# How deep is the softened layer in a steadily polished polymer film?

## Question

I am modelling the polishing of a parylene film in an acidic oxidising slurry. A species from the slurry enters the polymer and softens it while the surface recedes at rate $R$. With surface concentration $c_0$, diffusivity $D$ and softening threshold $c^*$, I have been given the steady profile $c_0e^{-Rz/D}$ and the softened depth $(D/R)\ln(c_0/c^*)$. This diverges as $R\to0$, and it contains neither the polishing time nor the film thickness. Where do the limits lie, what are the first corrections, and what numbers come out at $R=$ 2 nm/s?

## Answer

The formula holds for $c_0>c^*$ in a deep film after a long polish. Its divergence at small $R$ is cut off by the polishing time, or by the film thickness. At large $R$ the depth can reach zero if uptake at the surface has a finite rate. Each limit has its own dimensionless group.

### Premises and the steady result

Let $z$ be the depth below the current surface. $D$ and $R$ are constant, the film is planar, and the species is neither consumed nor produced inside it. Softening does not change $D$ or $R$. "Softened" means $c\ge c^*$.

In a coordinate $x$ fixed to the polymer, $\partial_tc=D\,\partial_x^2c$. With $z=x-Rt$ this becomes

$$\partial_t c=D\,\partial_z^2c+R\,\partial_z c .$$

In the steady state $Dc'+Rc$ is constant, and it is zero because $c$ and $c'$ vanish deep in the film. Hence

$$c=c_0e^{-Rz/D},\qquad h_\infty=\frac DR\ln\frac{c_0}{c^*}\quad(c_0>c^*).$$

For $c_0<c^*$ no depth is softened.

### Dimensional analysis

Add three quantities: the polishing time $t$, the remaining thickness $L$, and a surface uptake coefficient $k$ with the dimension of velocity. Together with $h,D,R,c_0,c^*$ there are eight quantities in three dimensions (length, time, amount), hence five groups:

$$\zeta_h=\frac{Rh}{D},\quad s=\frac{c_0}{c^*},\quad \tau=\frac{R^2t}{D},\quad \Lambda=\frac{RL}{D},\quad \frac Rk .$$

The steady result is $\zeta_h=\ell$ with $\ell=\ln s$. It is the limit $\tau\to\infty$, $\Lambda\to\infty$, $R/k\to0$. Below, one of these three limits is relaxed at a time. I write $\zeta=Rz/D$ and $u=c/c_0$.

### Numbers for the model film

No measured parylene data enter here. The film is a model with assumed $D=$ 100 nm²/s, assumed $c_0=$ 400 mol/m³ and assumed $c^*=$ 50 mol/m³. These give

- concentration ratio $s=$ 8.0;
- decay length $D/R=$ 50 nm;
- time unit $D/R^2=$ 25 s;
- steady softened depth $h_\infty=$ 104 nm.

All depths below are results of this model.

### 1. Concentration ratio: linear, then logarithmic

Just above threshold, put $s=1+\sigma$ with $\sigma\ll1$:

$$h_\infty=\frac DR\left(\sigma-\frac{\sigma^2}{2}+\dots\right).$$

The depth starts linearly in the excess concentration. At large $s$ it grows logarithmically: multiplying $c_0$ by a factor $a$ adds $(D/R)\ln a$, whatever the starting value above threshold, for $a>1$. The relative sensitivity is

$$\frac{d\ln h_\infty}{d\ln c_0}=\frac1{\ln s}.$$

It passes through one at $s=e$, where $h_\infty=D/R$. This is the natural crossover between the two regimes. In the model film, halving $c^*$ adds 34.7 nm.

### 2. Polishing time: from $\sqrt{Dt}$ to a constant

Let a clean, deep film meet the slurry at $t=0$, with $c(0,t)=c_0$ from then on. The scaled equation is $u_\tau=u_{\zeta\zeta}+u_\zeta$, and its solution is

$$u=\frac12\left[\operatorname{erfc}\frac{\zeta+\tau}{2\sqrt\tau}+e^{-\zeta}\operatorname{erfc}\frac{\zeta-\tau}{2\sqrt\tau}\right].$$

At $\zeta=0$ the two terms add to one, because $\operatorname{erfc}(a)+\operatorname{erfc}(-a)=2$. As $\tau\to0$ at $\zeta>0$ both vanish. The first term is the diffusion solution $\operatorname{erfc}(x/2\sqrt{Dt})$ seen from the moving surface. In the second, writing $u=e^{-\zeta}w$ turns the equation into $w_\tau=w_{\zeta\zeta}-w_\zeta$, which is the same problem with the drift reversed.

Differentiation in time gives a compact form:

$$\frac{\partial u}{\partial\tau}=\frac{\zeta}{2\sqrt\pi\,\tau^{3/2}}\exp\left[-\frac{(\zeta+\tau)^2}{4\tau}\right]>0 .$$

Thus the concentration at each depth rises with time, and the softened depth approaches $h_\infty$ from below.

**Short times.** Put $\zeta=2\eta\sqrt\tau$ and expand in $\sqrt\tau$ at fixed $\eta$. The derivatives of the two error functions cancel at first order, while the factor $e^{-2\eta\sqrt\tau}$ leaves

$$u=\operatorname{erfc}\eta-\sqrt\tau\,\eta\operatorname{erfc}\eta+O(\tau).$$

Define $\eta_0$ by $\operatorname{erfc}\eta_0=1/s$. Setting $u=1/s$ shifts $\eta$ by $-\tfrac{\sqrt\pi}{2}\eta_0e^{\eta_0^2}\sqrt\tau/s$, so

$$h=2\eta_0\sqrt{Dt}-\frac{\sqrt\pi\,\eta_0e^{\eta_0^2}}{s}\,Rt+\dots$$

The leading term does not contain $R$. Removal enters through the second term, which is linear in $Rt$.

**Long times.** The missing concentration is the integral of $\partial u/\partial\tau$ from $\tau$ to infinity. At fixed $\zeta$ the factor $e^{-\tau/4}$ controls this integral and contributes a factor 4:

$$e^{-\zeta}-u\simeq\frac{2\zeta}{\sqrt\pi\,\tau^{3/2}}\,e^{-\zeta/2-\tau/4}.$$

Near $\zeta=\ell$ the steady profile has slope $-1/s$. Dividing the deficit by $1/s$ gives the shortfall in depth:

$$\frac{Rh}{D}\simeq\ell-\frac{2\ell\sqrt s}{\sqrt\pi\,\tau^{3/2}}\,e^{-\tau/4}.$$

The exponential relaxation time is therefore $4D/R^2$, or 100 s in the model.

**Crossover.** The leading short-time law meets the steady value at

$$t_\times=\frac{D}{R^2}\left(\frac{\ell}{2\eta_0}\right)^2 ,$$

which is 23.0 s here. Near threshold, $\eta_0\to\sqrt\pi\,\sigma/2$ and $\ell\to\sigma$, so $R^2t_\times/D\to1/\pi$.

For very large $s$ the intersection of the leading laws is a poor marker of the end of the transient. Consider $u$ as the time integral of the expression above. Its exponent $-(\zeta+\tau')^2/(4\tau')$ is largest at $\tau'=\zeta$, where it equals $-\zeta$. If $\tau<\zeta$ that point has not been reached, and the endpoint $\tau'=\tau$ dominates. Equating the dominant exponent to $-\ell$ gives, for $\ell\to\infty$ at fixed $\tau/\ell$,

$$\frac{Rh}{D}\simeq
\begin{cases}2\sqrt{\ell\tau}-\tau,&\tau<\ell,\\ \ell,&\tau>\ell.\end{cases}$$

The transient ends at $\tau=\ell$, which means $t=h_\infty/R$: the time needed to polish away one steady softened depth. In contrast, $\eta_0\simeq\sqrt\ell$ puts $t_\times$ at one quarter of that time. For the model film $h_\infty/R$ is 52.0 s.

The table compares the depth found from the full profile with the two-term form for short or long times.

| Time (s) | $\tau$ | Full profile (nm) | Two-term form (nm) |
|---:|---:|---:|---:|
| 1 | 0.0400 | 20.2 | 20.1 (short) |
| 10 | 0.400 | 54.0 | 53.0 (short) |
| 100 | 4 | 98.1 | 88.7 (long) |
| 300 | 12 | 104 | 104 (long) |

### 3. Removal rate and diffusivity at fixed time

The same two limits answer the question about $R\to0$. At fixed $t$ the depth tends to $2\eta_0\sqrt{Dt}$, which is finite. The first effect of removal is the negative term linear in $R$ found above. At large $R$ the depth falls as $1/R$. The leading laws cross at

$$R_\times=\frac{\ell}{2\eta_0}\sqrt{\frac Dt}.$$

For a polish of 100 s in the model, $R_\times=$ 0.958 nm/s.

Towards small $R$ the softened depth levels off, while the steady law $h_\infty$ keeps rising. The depths come from the full profile in a deep model film after 10 s, 100 s and 300 s of polishing, with $D=$ 100 nm²/s and $s=$ 8.0 held fixed. A longer polish raises the plateau and moves the approach to the steady law to smaller $R$.

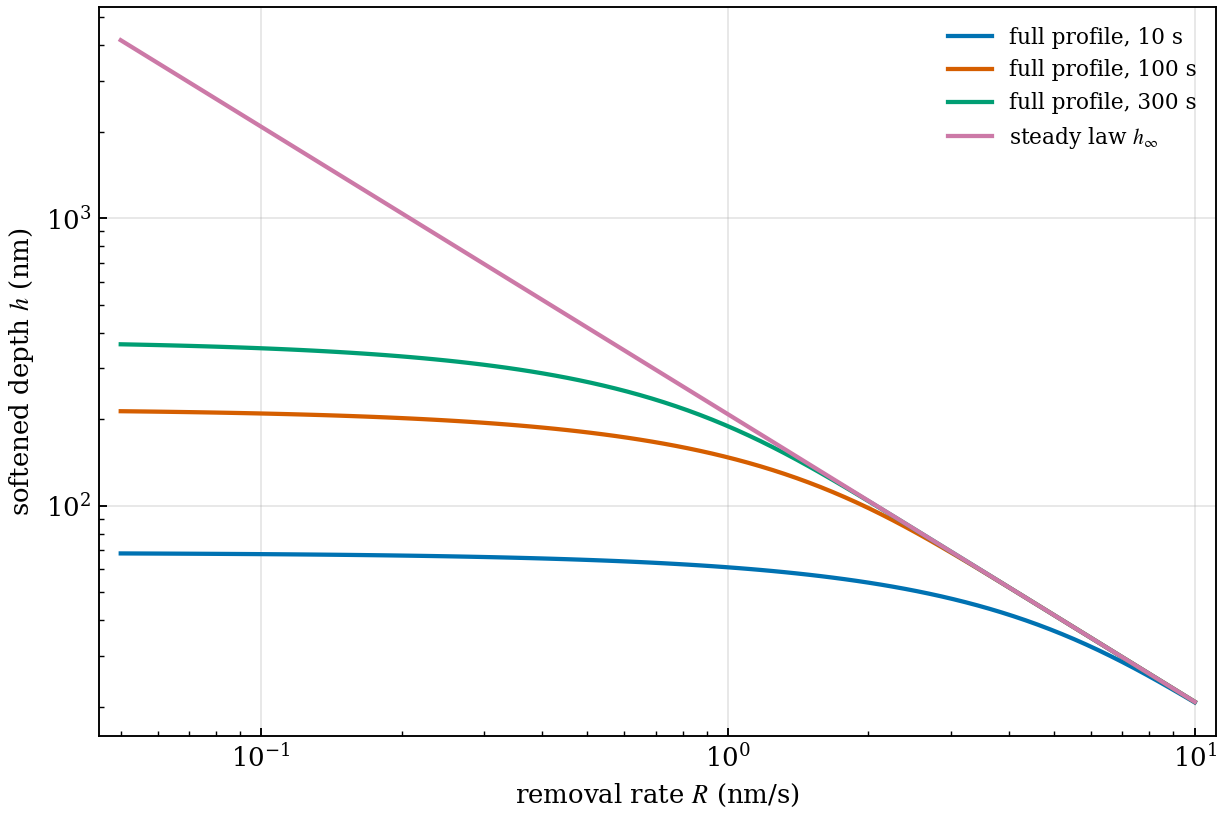

Diffusivity works the other way round. Small $D$ means large $\tau$, hence the steady law $h\propto D$ with an exponentially small correction. Large $D$ means small $\tau$, hence $h\propto\sqrt D$, reduced by a term $Rt$ times a function of $s$ that does not depend on $D$. The crossover is

$$D_\times=R^2t\left(\frac{2\eta_0}{\ell}\right)^2,$$

or 435 nm²/s at 100 s and the stated $R$. These statements keep the film deep, so that the substrate plays no part.

### 4. Film thickness: the substrate reflects the species

Now let the film lie on an impermeable substrate and start so thick that the steady profile has formed before the substrate matters. The remaining thickness falls as $dL/dt=-R$, so $d\Lambda/d\tau=-1$. The conditions are $u=1$ at $\zeta=0$ and $u_\zeta=0$ at $\zeta=\Lambda$.

Reflect $e^{-\zeta}$ at the substrate to obtain $e^{-2\Lambda+\zeta}$. This spoils the surface value by $e^{-2\Lambda}$, which the term $-e^{-2\Lambda-2\zeta}$ repairs. Each term satisfies the diffusion equation with its time-dependent $\Lambda$. Repeating the two steps gives

$$u=\sum_{n=0}^{\infty}(-1)^n\left[e^{-n(n+1)\Lambda-(n+1)\zeta}+e^{-(n+1)(n+2)\Lambda+(n+1)\zeta}\right].$$

At the surface the sum telescopes to one. At the substrate the slopes cancel in pairs.

**Thick film.** Keep the first three terms and set $u=1/s$ at $\zeta=\ell+\delta$. To first order in $e^{-2\Lambda}$,

$$\frac{Rh}{D}=\ell+\left(s^2-\frac1s\right)e^{-2\Lambda}+\dots$$

The shift is positive: the substrate holds back the species and deepens the softened layer. At a remaining thickness of 200 nm the model gives a depth of 105 nm from the series, against 104 nm in a deep film.

**Softening of the whole film.** The concentration at the substrate follows from $\zeta=\Lambda$:

$$u_w(\Lambda)=2\sum_{m=1}^{\infty}(-1)^{m-1}e^{-m^2\Lambda}.$$

The softened layer first reaches the substrate at the largest root $\Lambda_b$ of $u_w=1/s$. For large $s$, two terms of the sum give

$$L_b=\frac DR\left[\ln(2s)-\frac1{(2s)^3}+\dots\right].$$

Thus $L_b$ exceeds the deep-film depth by $(D/R)\ln2$ to leading order, because reflection doubles the concentration at the substrate. In the model, $L_b=$ 139 nm.

For thin films Poisson summation turns the sum into

$$u_w=1-2\sqrt{\frac\pi\Lambda}\,e^{-\pi^2/(4\Lambda)}+\dots,\qquad\Lambda\to0 .$$

The film then fills to nearly $c_0$ throughout. Near threshold, with $\sigma=s-1\to0$, this yields $\Lambda_b\simeq\pi^2/[4\ln(1/\sigma)]$. That tends to zero far more slowly than the deep-film value $\ell\simeq\sigma$. A weakly softening slurry can therefore soften a film through its whole thickness when that thickness is many times $h_\infty$.

### 5. Surface uptake: a cutoff at high removal rate

So far $c_0$ was independent of $R$. Suppose instead that the species enters with flux $k(c_e-c_0)$, where $c_e$ is the concentration in the polymer at equilibrium with the slurry. In a deep film in steady state, uptake balances the amount carried off with the removed polymer:

$$k(c_e-c_0)=Rc_0\quad\Rightarrow\quad c_0=\frac{c_e}{1+R/k}.$$

With $s_e=c_e/c^*$,

$$h=\frac DR\left[\ln s_e-\ln\left(1+\frac Rk\right)\right].$$

**Fast uptake**, $R\ll k$:

$$h=\frac DR\ln s_e-\frac Dk+\frac{DR}{2k^2}-\dots$$

The first correction is a fixed length $D/k$, independent of the removal rate.

**Slow uptake.** The softened layer disappears at

$$R_{\max}=k(s_e-1).$$

Just below this rate, $R=R_{\max}(1-\epsilon)$ gives $h\simeq\epsilon D/(ks_e)$, a linear approach to zero. Equivalently, at fixed $R$ softening requires $k>R/(s_e-1)$.

**Crossover.** Finite uptake halves the depth when $1+R/k=\sqrt{s_e}$, that is at $R=k(\sqrt{s_e}-1)$.

Take an assumed $k=$ 20 nm/s and let $c_e$ have the value used above for $c_0$. At the stated $R$ the depth becomes 99.2 nm. The half-depth rate is 36.6 nm/s, and the layer vanishes at 140 nm/s.

### Which limit applies?

| Parameter varied | One end | Other end | Crossover |
|---|---|---|---|
| $s$ | $s\to1$: $h\simeq(D/R)(s-1)$ | large: $(D/R)\ln s$ | $s=e$ |
| $t$ | short: $2\eta_0\sqrt{Dt}$ | long: $h_\infty$ | $t_\times$; $h_\infty/R$ for $s\to\infty$ |
| $R$, fixed $t$ | small: $2\eta_0\sqrt{Dt}$ | large: $h_\infty\propto1/R$ | $R_\times$ |
| $D$, fixed $t$ | small: $h_\infty\propto D$ | large: $2\eta_0\sqrt{Dt}$ | $D_\times$ |
| $L$ | $L=L_b$: softened to the substrate | large: $h_\infty$ | $L_b$ |
| $k$ | $k\le R/(s_e-1)$: zero depth | large: $(D/R)\ln s_e$ | $k=R/(\sqrt{s_e}-1)$ |

For your film, first compare $t$ with the larger of $t_\times$ and $h_\infty/R$, then $L$ with $L_b$, and then $R$ with $k(\sqrt{s_e}-1)$. The formula you were given is the common limit $R^2t/D\to\infty$, $RL/D\to\infty$, $R/k\to0$ at fixed $s>1$.